# Power-law duality of central potentials

A change of radial variable turns the bound-state problem of one power-law potential into that of another, with energy and coupling constant exchanging roles. This page derives the correspondence twice, first by transforming the differential equation and then from a symmetry of its series solution, and applies it to the pair $r^{-1/2}$ and $r^{2/3}$.

## Conventions

A particle of constant mass $M$ moves in $d\ge 2$ dimensions in the potential $V=gr^\nu$. Lengths are measured in an arbitrary unit $L$ and energies in $\hbar^2/(2ML^2)$, so $r$, $g$ and the energy $E$ are pure numbers. Writing the wave function as $r^{-(d-1)/2}u(r)$ times a spherical harmonic of degree $l$ gives

$$-u''+\left[\frac{\lambda^2-\tfrac14}{r^2}+g\,r^\nu\right]u=E\,u,\qquad \lambda=l+\frac d2-1. \tag{1}$$

In three dimensions $\lambda=l+\tfrac12$. In two dimensions $\lambda=l$, the modulus of the angular quantum number. We treat $\lambda\ge0$ as a real parameter and consider two classes of problems:

- **attractive:** $-2<\nu<0$, $g<0$, $E<0$;
- **confining:** $\nu>0$, $g>0$, $E>0$.

Since $\nu>-2$, the solutions behave near the origin as $r^{1/2\pm\lambda}$, or as $r^{1/2}$ and $r^{1/2}\ln r$ when $\lambda=0$. The condition $u/r^{\lambda+1/2}\to1$ therefore selects a single solution, called *regular*. A *bound state* is a square-integrable regular solution, and its radial node number $n$ counts its zeros in $0<r<\infty$. A prime denotes the derivative of a function with respect to its own argument, and a bar marks the dual problem.

The rescaling $r\to|g|^{-1/(\nu+2)}r$ turns (1) into the same equation with $g=\pm1$ and with $E$ replaced by the reduced energy

$$\epsilon=E\,|g|^{-2/(\nu+2)}. \tag{2}$$

The levels at unit coupling are written $\epsilon_n$.

## The result

Put $s=(\nu+2)/2$, which is positive, and define

$$\rho=r^s,\qquad w(\rho)=r^{(s-1)/2}\,u(r). \tag{3}$$

If $u$ is a bound state of (1) with $n$ nodes, then $w$ is a bound state with $n$ nodes in the potential $\bar g\rho^{\bar\nu}$, and conversely. The dual parameters are

$$(\nu+2)(\bar\nu+2)=4,\qquad \bar\lambda=\frac{\lambda}{s},\qquad \bar E=-\frac{g}{s^2},\qquad \bar g=-\frac{E}{s^2}. \tag{4}$$

In three-dimensional notation the second relation reads $\bar l+\tfrac12=2(l+\tfrac12)/(\nu+2)$.

Three algebraic properties follow from (4). First, $\bar\nu=-2\nu/(\nu+2)$ exceeds $-2$ and has the sign opposite to $\nu$, so with the signs of $\bar E$ and $\bar g$ the map exchanges the two classes. Second, $\bar s=1/s$, so applying the map twice restores the original problem. Third, inserting (4) into (2) gives

$$|\bar\epsilon|=\frac{|g|}{s^2}\left(\frac{|E|}{s^2}\right)^{-s}=s^{\nu}\,|\epsilon|^{-s}. \tag{5}$$

The levels of one potential go over into states with a common energy $\bar E$ and different couplings $\bar g$. Equation (5) rescales these states to a single dual potential.

## Route 1: transforming the differential equation

### Removing the first derivative

Try $u=r^b\,w(\rho)$ with $\rho=r^s$, leaving $b$ and $s>0$ open for now. The chain rule gives

$$u''=s^2r^{b+2s-2}\,w''+s(2b+s-1)\,r^{b+s-2}\,w'+b(b-1)\,r^{b-2}\,w.$$

An equation of the form (1) has no first derivative, so we choose $b=(1-s)/2$. This is the prefactor in (3), and it makes $b(b-1)=(s^2-1)/4$. The last term of $u''$ then combines with the centrifugal term:

$$\lambda^2-\frac14-\frac{s^2-1}{4}=s^2\left(\frac{\lambda^2}{s^2}-\frac14\right).$$

Dividing (1) by $s^2r^{b+2s-2}$ and substituting $r=\rho^{1/s}$ leaves

$$-w''+\left[\frac{\lambda^2/s^2-\tfrac14}{\rho^2}+\frac{g}{s^2}\,\rho^{(\nu+2)/s-2}-\frac{E}{s^2}\,\rho^{2/s-2}\right]w=0. \tag{6}$$

### Fixing the exponent

For (6) to be an eigenvalue equation in a single power-law potential, one of its last two terms must be constant. Making the $E$ term constant requires $s=1$, the identity. Making the $g$ term constant requires $s=(\nu+2)/2$.

With the second choice, the constant $g/s^2$ plays the role of $-\bar E$. The remaining power is the potential, with $\bar g=-E/s^2$ and $\bar\nu+2=2/s=4/(\nu+2)$. The centrifugal term has $\bar\lambda=\lambda/s$. These are the relations (4).

### Origin and nodes

Because $s>0$, the map $r\mapsto\rho$ is increasing and carries $(0,\infty)$ onto itself. Near the origin,

$$w\sim r^{(s-1)/2}\,r^{\lambda+1/2}=\rho^{\lambda/s+1/2},$$

so a regular $u$ gives a regular $w$. The factor $r^{(s-1)/2}$ is positive, so the zeros of $u$ and $w$ correspond one to one.

### Square integrability

With $d\rho=s\,r^{s-1}dr$ and $2s-2=\nu$, the norm of $w$ is

$$\int_0^\infty w^2\,d\rho=s\int_0^\infty r^{\nu}u^2\,dr. \tag{7}$$

Near the origin the integrand on the right behaves as $r^{\nu+2\lambda+1}$, which is integrable because $\nu+2\lambda+2>0$.

At large $r$, write (1) as $u''=Qu$. In the attractive class $Q$ tends to $|E|$, and in the confining class it grows without bound. In both, $Q\ge\kappa^2$ beyond some radius, for some $\kappa>0$. By the comparison theorem, a square-integrable solution is bounded there by a constant times $e^{-\kappa r}$, so (7) converges.

Thus $w$ is a bound state with $n$ nodes. The same argument applied to the dual problem gives the converse, since the map is its own inverse.

## Route 2: a symmetry of the series solution

This route constructs the regular solution for arbitrary $g$ and $E$, finds a symmetry of its coefficients, and locates the levels by counting zeros.

### The double series

Introduce $x=-Er^2$ and $y=gr^{\nu+2}$. Multiplying (1) by $r^2$ gives

$$r^2u''-\left(\lambda^2-\tfrac14\right)u=(x+y)\,u.$$

The operator on the left multiplies $r^{\lambda+1/2+\sigma}$ by $\sigma(\sigma+2\lambda)$, and the right side raises the power of $x$ or of $y$ by one. We therefore write

$$u=r^{\lambda+1/2}F(x,y),\qquad F(x,y)=\sum_{j,k\ge0}c_{jk}\,x^jy^k. \tag{8}$$

The monomial $x^jy^k$ carries the power $\sigma_{jk}=2j+(\nu+2)k$ of $r$. The series solves the equation term by term if, for $j+k\ge1$,

$$D_{jk}\,c_{jk}=c_{j-1,k}+c_{j,k-1},\qquad D_{jk}=\sigma_{jk}(\sigma_{jk}+2\lambda), \tag{9}$$

with $c_{00}=1$ and with coefficients of negative index set to zero.

### Convergence

Let $N=j+k$, and let $\mu$ be the smaller of $2$ and $\nu+2$. Since $\mu>0$ and $\lambda\ge0$, we have $D_{jk}\ge\mu^2N^2$. Induction on $N$ with Pascal's rule then gives

$$0<c_{jk}\le\binom{N}{j}\frac{1}{\mu^{2N}(N!)^2}.$$

The terms of total degree $N$ sum in modulus to at most $(|x|+|y|)^N/[\mu^{2N}(N!)^2]$. Hence $F$ is an entire function of $x$ and $y$, termwise differentiation is allowed, and (8) is the regular solution at every $r>0$.

### Exchanging the indices

The right side of (9) treats the two indices alike. We look for a second problem whose denominators, with the indices exchanged, are proportional to those of the first. Its powers are $\bar\sigma_{kj}=2k+(\bar\nu+2)j$. Require $\bar\sigma_{kj}=\sigma_{jk}/s$ for all $j$ and $k$, with a constant $s$ to be found. Comparing the coefficients of $k$ and of $j$ gives

$$s=\frac{\nu+2}{2},\qquad \bar\nu+2=\frac{2}{s},$$

so $(\nu+2)(\bar\nu+2)=4$. Choosing $\bar\lambda=\lambda/s$ then makes $\bar D_{kj}=D_{jk}/s^2$.

Each step of the dual recursion now supplies an extra factor $s^2$. By induction $\bar c_{kj}=s^{2(j+k)}c_{jk}$, and summing the series gives

$$\bar F(\bar x,\bar y)=F(s^2\bar y,\;s^2\bar x). \tag{10}$$

Call the radial variable of the second problem $\rho$, so that $\bar x=-\bar E\rho^2$ and $\bar y=\bar g\rho^{2/s}$. The right side of (10) equals $F(x,y)$ when

$$s^2\bar g\,\rho^{2/s}=-E\,r^2,\qquad -s^2\bar E\,\rho^2=g\,r^{2s}.$$

Each condition forces $\rho$ to be proportional to $r^s$. The constant of proportionality is a choice of length unit for the second problem. Setting it to one gives $\bar g=-E/s^2$ and $\bar E=-g/s^2$, which completes (4). The regular solution of the second problem is

$$w=\rho^{\bar\lambda+1/2}\,\bar F=r^{\lambda+s/2}\,F=r^{(s-1)/2}\,u,$$

which is (3).

### Locating the levels

Let $Z$ be the number of zeros of the regular solution in $(0,\infty)$. Rescaling $r$ does not change this number, so at fixed $\nu$ and $\lambda$ it is a function $Z(\epsilon)$ of the reduced energy. The two regular solutions share the factor $F$, and therefore

$$\bar Z(\bar\epsilon)=Z(\epsilon). \tag{11}$$

Sturm's oscillation theorem states that, at an energy below the continuous spectrum, $Z$ equals the number of levels strictly below that energy. It applies to both classes: the continuum of an attractive potential begins at zero, and a confining potential has none. The levels are nondegenerate because the regular solution is unique. Thus $Z$ equals $n$ at $\epsilon_n$ and steps to $n+1$ immediately above it.

Label the pair so that the unbarred problem is the attractive one. Equation (5) becomes $\bar\epsilon=s^\nu(-\epsilon)^{-s}$, a continuous, strictly increasing map of $(-\infty,0)$ onto $(0,\infty)$. By (11), it carries the step of $Z$ from $n$ to $n+1$ onto the same step of $\bar Z$. Hence it takes $\epsilon_n$ to $\bar\epsilon_n$ for every $n$, and the bound states correspond one to one at equal node number.

## What each route assumes

Both routes take a constant mass, a single power-law potential on the whole half-line, $\nu>-2$, $\lambda\ge0$ and the regular boundary condition. Both treat $\bar\lambda$ as a real parameter. The dual state belongs to a particle in $\bar d$ dimensions when $\bar\lambda-\bar d/2+1$ is a non-negative integer.

| | Route 1 | Route 2 |
|---|---|---|
| Starting form | A power substitution with a power prefactor | A double series and an exchange of its indices |
| Origin of $\rho=r^s$ | Form assumed, exponent derived | Form and exponent derived from (10) |
| Use of $\nu>-2$ | The origin maps to the origin, and (7) converges there | The denominators in (9) are positive, and the series converges |
| Test for a bound state | Square integrability | A step in the number of zeros |
| Theorem invoked | Comparison theorem for the decaying solution | Oscillation theorem for the self-adjoint operator with the regular boundary condition |
| Use of the signs of $g$ and $E$ | $Q$ has a positive lower bound at large $r$ | The energy lies below the continuum, and (5) is monotonic |

In each route the signs of $g$ and $E$ first enter in the last step. The relation (3) between regular solutions therefore holds for all real $g$ and $E$. It follows that the duality also connects a problem with a hard wall at $r=R$ to one with a hard wall at $\rho=R^s$.

## Example: $r^{-1/2}$ and $r^{2/3}$

For $\nu=-\tfrac12$ we have $s=\tfrac34$ and $\bar\nu=\tfrac23$. Equations (3) and (4) become

$$\rho=r^{3/4},\qquad w=r^{-1/8}u,\qquad \bar\lambda=\tfrac43\lambda,\qquad \bar E=-\tfrac{16}{9}g,\qquad \bar g=-\tfrac{16}{9}E.$$

In three-dimensional notation $\bar l=(8l+1)/6$. The numerator is odd, so no integer $l$ gives an integer $\bar l$. The three-dimensional $l=1$ states have $\bar\lambda=2$, and so are dual to two-dimensional states with angular quantum number $2$.

For $l=0$, where $\lambda=\tfrac12$ and $\bar\lambda=\tfrac23$, the recursion (9) gives

$$u=r\left[1-\tfrac16Er^2+\tfrac4{15}g\,r^{3/2}+\dots\right],\qquad w=\rho^{7/6}\left[1-\tfrac3{20}\bar E\rho^2+\tfrac3{32}\bar g\,\rho^{8/3}+\dots\right].$$

Substituting the dual parameters turns the energy term of each bracket into the coupling term of the other. By (5), the levels of $-r^{-1/2}$ and $+\rho^{2/3}$ are related by

$$\bar\epsilon_n=\frac{2}{\sqrt3}\,(-\epsilon_n)^{-3/4}. \tag{12}$$

To test (12), we solve each problem separately by the Rayleigh–Ritz method, with normalised basis functions proportional to $r^{\lambda+1/2}e^{-a_ir^2}$. With $A=a_i+a_j$, the overlap and Hamiltonian matrices are

$$S_{ij}=\left(\frac{2\sqrt{a_ia_j}}{A}\right)^{\lambda+1},\qquad H_{ij}=S_{ij}\left[\frac{4(\lambda+1)a_ia_j}{A}+g\,\frac{\Gamma(\lambda+1+\nu/2)}{\Gamma(\lambda+1)}\,A^{-\nu/2}\right].$$

The barred parameters replace the unbarred ones for the dual problem. We take 40 exponents $a_i$ in geometric progression, starting at 0.0005 with ratio 1.5, and solve $\det(H-\epsilon S)=0$.

| $l$ | $\bar\lambda$ | $n$ | $\epsilon_n$ in $-r^{-1/2}$ | $\bar\epsilon_n$ from (12) | $\bar\epsilon_n$ directly in $\rho^{2/3}$ |
|---|---|---|---|---|---|
| 0 | 2/3 | 0 | −0.43804 | 2.1445 | 2.1445 |
| 0 | 2/3 | 1 | −0.26320 | 3.1423 | 3.1423 |
| 0 | 2/3 | 2 | −0.19756 | 3.8967 | 3.8967 |
| 1 | 2 | 0 | −0.28661 | 2.9478 | 2.9478 |
| 1 | 2 | 1 | −0.20980 | 3.7249 | 3.7249 |
| 1 | 2 | 2 | −0.16942 | 4.3727 | 4.3727 |

In every row the level predicted by the duality and the level computed directly agree to a relative difference below 0.0001.

The reduced energy $\epsilon$ in $-r^{-1/2}$ varies along the horizontal axis of the figure, and the curve gives the dual energy $\bar\epsilon$ in $\rho^{2/3}$ according to (12). Each point pairs the separately computed levels of the two potentials at equal node number, with $n=0,1,2$ from left to right for each $l$. The points for $l=0$ and $l=1$ lie on the same increasing curve, because the map (5) depends on neither $\lambda$ nor $n$.

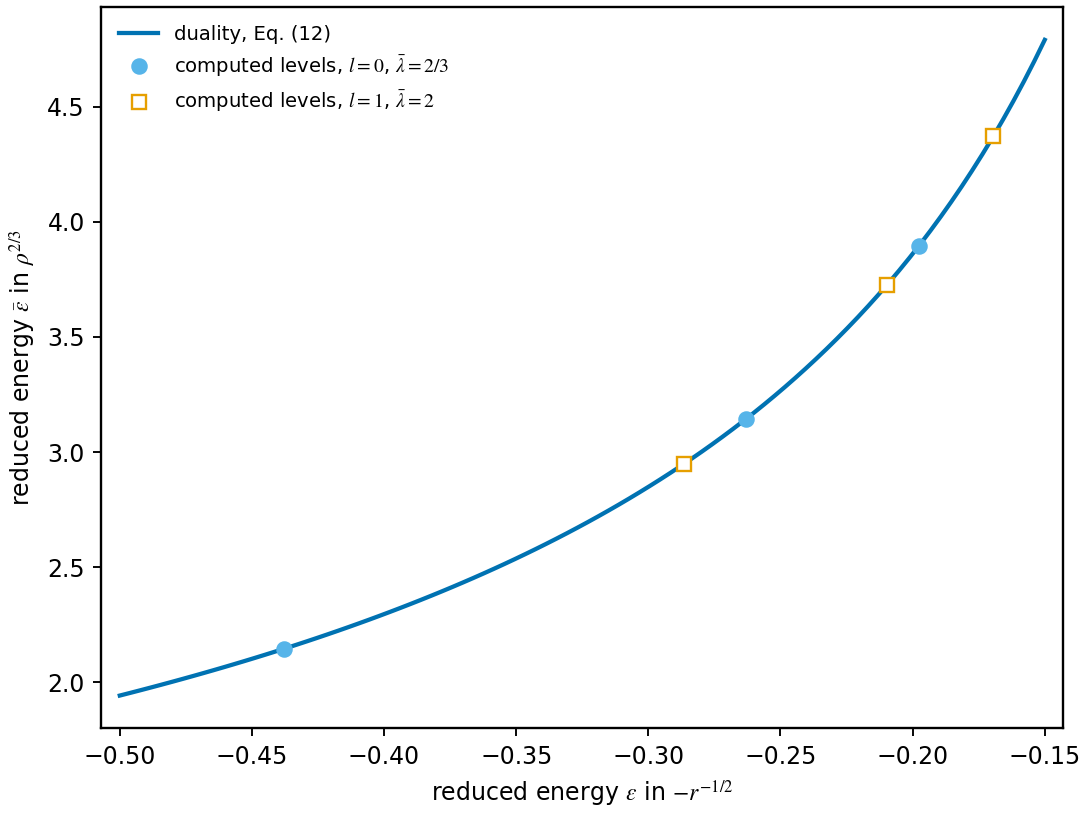

